Switch-factor bounds of −1 and 3 for coupled wires with unequal slews

A wire that switches next to another switching wire draws a charge through the coupling capacitance that depends on both waveforms. A switch factor k, also called a Miller factor, replaces the coupling capacitance Cc by a grounded capacitance k·Cc. When the charge is counted from the start of the victim's transition to its half-swing point, k lies between −1 and 3. This page derives these bounds, finds the edge times and alignments that reach them, and shows how the narrower pair 0 and 2 arises.

1. Premises and conventions

The victim is the wire whose transition is being timed. The aggressor is its neighbour.

(a) Each wire is represented by one node, so wire resistance and inductance are left out. The victim node has a constant capacitance Cg to ground and a constant capacitance Cc to the aggressor node.

(b) The supply voltage is V. The victim voltage v(t) rises from v(0) = 0 and reaches V/2 at the time tₕ. Until section 6 its waveform is prescribed.

(c) The aggressor voltage u(t) is continuous and stays between 0 and V.

(d) Charge is positive when it flows from the victim's driver onto the victim node and from there into the capacitor in question.

"Same direction" means that the aggressor rises too. "Opposite direction" means that it falls. For a falling victim, replace v by V − v and u by V − u. All voltage changes and the charge then reverse sign, and their ratios stay the same, so the results below hold for that case as well.

2. Charge drawn through the coupling capacitance

The voltage across the coupling capacitor is v − u. Since Cc is constant, the current into it from the victim side is

i(t) = Cc · d(v − u)/dt.

Integrating from 0 to tₕ gives the charge

Q = Cc · { [v(tₕ) − v(0)] − [u(tₕ) − u(0)] }.

The first bracket is V/2 by premise (b). Write the second as Δu = u(tₕ) − u(0). Then

Q = Cc · (V/2 − Δu).

The integral depends on the end values of the two voltages. The shape of either waveform between these ends drops out.

3. Definition of the effective capacitance

Let Ceff be the grounded capacitance that would draw the same charge Q while the victim makes the same excursion from 0 to V/2:

Ceff · V/2 = Q.

Inserting Q and dividing by V/2 gives

Ceff = Cc · (1 − 2Δu/V),

and therefore

k = Ceff/Cc = 1 − 2Δu/V.

The factor 2 comes from the definition: the aggressor's change is compared with half a swing of the victim. A quiet aggressor has Δu = 0 and gives k = 1.

4. The bounds

By premise (c), u(0) and u(tₕ) both lie between 0 and V. Their difference therefore satisfies

−V ≤ Δu ≤ V.

Multiplying by −2/V reverses the inequalities, and adding 1 gives

−1 ≤ k ≤ 3.

The lower bound requires Δu = V, hence u(0) = 0 and u(tₕ) = V. The aggressor has completed a full rise while the victim made half of its own:

Ceff = Cc · (1 − 2) = −Cc (same direction).

The upper bound requires Δu = −V, hence u(0) = V and u(tₕ) = 0. The aggressor has completed a full fall:

Ceff = Cc · (1 + 2) = 3Cc (opposite direction).

The negative value describes a direction of charge flow. With k = −1 the charge Q equals −Cc·V/2, so the coupling capacitor delivers net charge to the victim node. The grounded capacitance draws Cg·V/2 in the same interval, and the driver supplies the sum

Qtotal = (Cg + k·Cc) · V/2.

For k = −1 this sum is positive if Cg > Cc. If Cg < Cc, the driver has to remove net charge to maintain the prescribed victim waveform.

Where 0 and 2 come from. Suppose that the charge is counted over the victim's full swing instead, and that the aggressor also completes one full swing in that longer interval. The victim's change is then V, and the aggressor's change is +V or −V. The ratio of charge to victim excursion becomes

Cc · (V − V)/V = 0 (same direction),
Cc · (V + V)/V = 2Cc (opposite direction).

The two pairs of factors thus answer different questions. The pair 0 and 2 belongs to the charge of a full victim swing, and the pair −1 and 3 limits the charge up to half swing.

5. Which edges reach the bounds

Now let both edges be linear ramps. The victim's edge time from 0 to V is tᵥ, so

v(t) = V·t/tᵥ for 0 ≤ t ≤ tᵥ, and tₕ = tᵥ/2.

The aggressor's edge time is tₐ, again from rail to rail. Its edge begins at time s, which may be negative, and ends at s + tₐ.

Let f be the fraction of the aggressor's swing that takes place between 0 and tₕ. The aggressor changes at the constant rate V/tₐ during its edge and is constant otherwise. Hence f is the overlap of the intervals [s, s + tₐ] and [0, tₕ], divided by tₐ:

f = max{0, min(s + tₐ, tₕ) − max(s, 0)} / tₐ.

With Δu = +fV for the same direction and Δu = −fV for the opposite one, section 3 gives

k = 1 − 2f (same direction),
k = 1 + 2f (opposite direction).

Best and worst alignment. The overlap of two intervals cannot exceed the length of the shorter one, and the choice s = 0 attains this length. The largest fraction is therefore

fmax = min(tₐ, tₕ)/tₐ = min(1, tᵥ/(2tₐ)),

and the extreme switch factors at given edge times are

kmin = 1 − min(2, tᵥ/tₐ),
kmax = 1 + min(2, tᵥ/tₐ).

Three cases follow.

• tₐ ≤ tᵥ/2: the full aggressor edge fits into the victim's first half swing, and the extremes are −1 and 3. They hold for every start time with 0 ≤ s ≤ tᵥ/2 − tₐ.

• tₐ = tᵥ: the edges are equally fast, and the extremes are 0 and 2.

• tₐ > tᵥ: the aggressor is slower, and the extremes 1 − tᵥ/tₐ and 1 + tᵥ/tₐ lie inside the interval from 0 to 2.

The extreme switch factors stay at −1 and 3 up to tₐ = tᵥ/2, then move towards 1 from both sides and pass through 0 and 2 at tₐ = tᵥ. The curves show kmin and kmax against the ratio tₐ/tᵥ for linear ramps, with the aggressor's start time fixed at s = 0, where both extremes are attained.

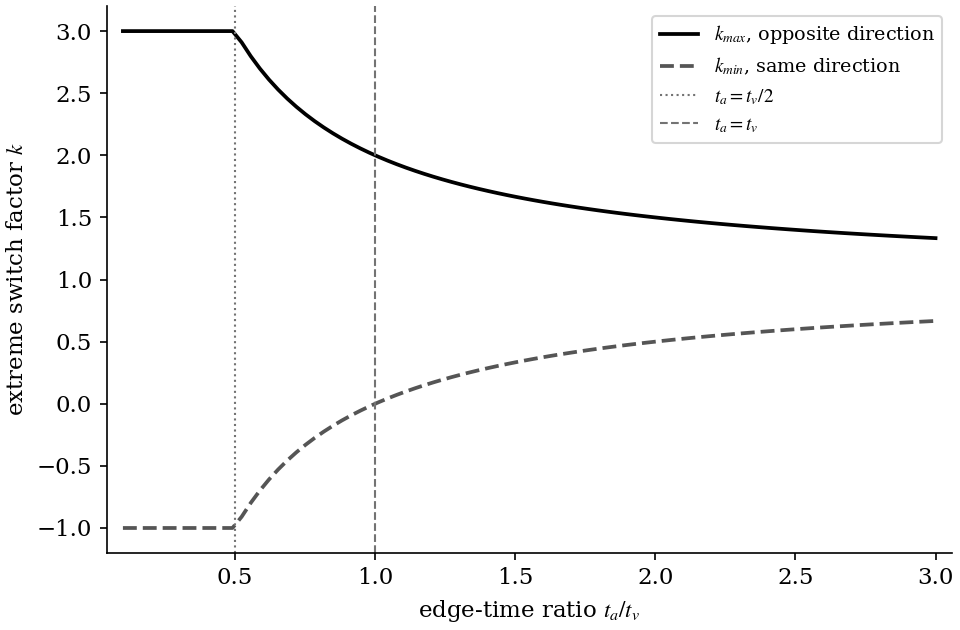

Coinciding half-swing points. Let tₐ ≤ tᵥ and let both wires cross V/2 at the same time. Then s = tₕ − tₐ/2, which is not negative. Half of the aggressor's edge lies before tₕ, so f = 1/2 and k is again 0 or 2. A fast aggressor reaches −1 or 3 by switching earlier than this.

Charge and instantaneous current. While both ramps are moving, the coupling current divided by dv/dt is

Cc · (1 − tᵥ/tₐ) for the same direction,
Cc · (1 + tᵥ/tₐ) for the opposite direction.

For tₐ < tᵥ/2 these ratios lie outside the range from −Cc to 3Cc. There is no contradiction, because k is the time average of this ratio, divided by Cc, over the interval from 0 to tₕ. If the aggressor's edge lies inside that interval, it occupies the share tₐ/tₕ = 2tₐ/tᵥ of it. In the remaining time the ratio is Cc. For the same direction the average, divided by Cc, is

(2tₐ/tᵥ)(1 − tᵥ/tₐ) + (1 − 2tₐ/tᵥ) = −1,

and with the sign of the aggressor's slope reversed it is 3.

6. From charge to delay for a constant-current driver

The switch factor fixes a charge. To turn it into a time, a driver model is needed. Replace the prescribed victim ramp by a driver that delivers a constant current I from t = 0 until half swing is reached. Let the aggressor's linear edge start at s ≥ 0.

Charge conservation at the victim node reads

I·t = Cg·v(t) + Cc·{v(t) − [u(t) − u(0)]}.

Set v = V/2 at t = tₕ and collect the terms:

I·tₕ = (Cg + Cc)·V/2 − Cc·Δu = (Cg + k·Cc)·V/2.

With a quiet aggressor k = 1, and the half-swing time is t₀ = (Cg + Cc)·V/(2I). Introduce the coupling share λ = Cc/(Cg + Cc) and divide the two times:

tₕ/t₀ = (Cg + k·Cc)/(Cg + Cc) = 1 + (k − 1)·λ.

The two bounds of k give

tₕ = t₀·(1 − 2λ) for k = −1,
tₕ = t₀·(1 + 2λ) for k = 3.

It remains to state when these times are reached. The aggressor's edge has to end no later than the tₕ it produces, so 0 ≤ s ≤ tₕ − tₐ. This requires tₐ ≤ tₕ.

For the same direction, v(t) increases throughout, and V/2 is crossed once. For the opposite direction, let tᵥ = 2t₀ denote the victim's full edge time with a quiet aggressor at the same current. During the aggressor's edge the victim's slope is then

dv/dt = V/tᵥ − λ·V/tₐ.

It is positive if tₐ > λ·tᵥ. Under this condition v(t) increases throughout here too, and the half-swing time is unique.

7. Numerical illustration: a fast aggressor beside a slow victim

Take an aggressor edge of tₐ = 20 ps and a victim edge of tᵥ = 100 ps, both linear and measured from rail to rail. The model wire pair has an assumed supply of V = 0.7 V, an assumed ground capacitance of Cg = 8.5 fF and an assumed coupling capacitance of Cc = 1.5 fF.

Step 1: does the aggressor's edge fit? The victim's half-swing time is tₕ = tᵥ/2 = 50 ps. This is longer than tₐ, so the bounds −1 and 3 are reached. The start time may lie anywhere from 0 to tₕ − tₐ = 30 ps.

Step 2: the switch factor against start time. The overlap formula gives:

s = −20 ps: f = 0; k = 1 (same), k = 1 (opposite)
s = −10 ps: f = 1/2; k = 0 (same), k = 2 (opposite)
s = 0: f = 1; k = −1 (same), k = 3 (opposite)
s = 30 ps: f = 1; k = −1 (same), k = 3 (opposite)
s = 40 ps: f = 1/2; k = 0 (same), k = 2 (opposite)
s = 50 ps: f = 0; k = 1 (same), k = 1 (opposite)

The fifth line is the case of coinciding half-swing points.

Step 3: the charges. For the prescribed victim ramp, the charge drawn through Cc up to half swing is

quiet aggressor: 0.525 fC,
same direction, k = −1: −0.525 fC,
opposite direction, k = 3: 1.57 fC.

While the aggressor is moving, the ratio of coupling current to Cc·dv/dt is −4 for the same direction and 6 for the opposite one. The aggressor moves during a share 0.4 of the half-swing interval, and averaging with the value 1 for the rest returns −1 and 3.

Step 4: the delays. Now let the victim be driven by the constant current that produces the 100 ps edge with a quiet aggressor. Then t₀ = 50 ps, and the coupling share is λ = 0.15. The condition tₐ > λ·tᵥ is met, since λ·tᵥ = 15 ps. The half-swing times are

k = −1: 35 ps,
k = 0: 42.5 ps,
k = 1: 50 ps,
k = 2: 57.5 ps,
k = 3: 65 ps.

Both extreme times exceed tₐ, as section 6 requires. The start time may lie between 0 and 15 ps for the fastest case, and between 0 and 45 ps for the slowest.

The spread between the extremes is 4λ·t₀ = 30 ps. Factors of 0 and 2 would give 2λ·t₀ = 15 ps, half of the spread that this model pair has.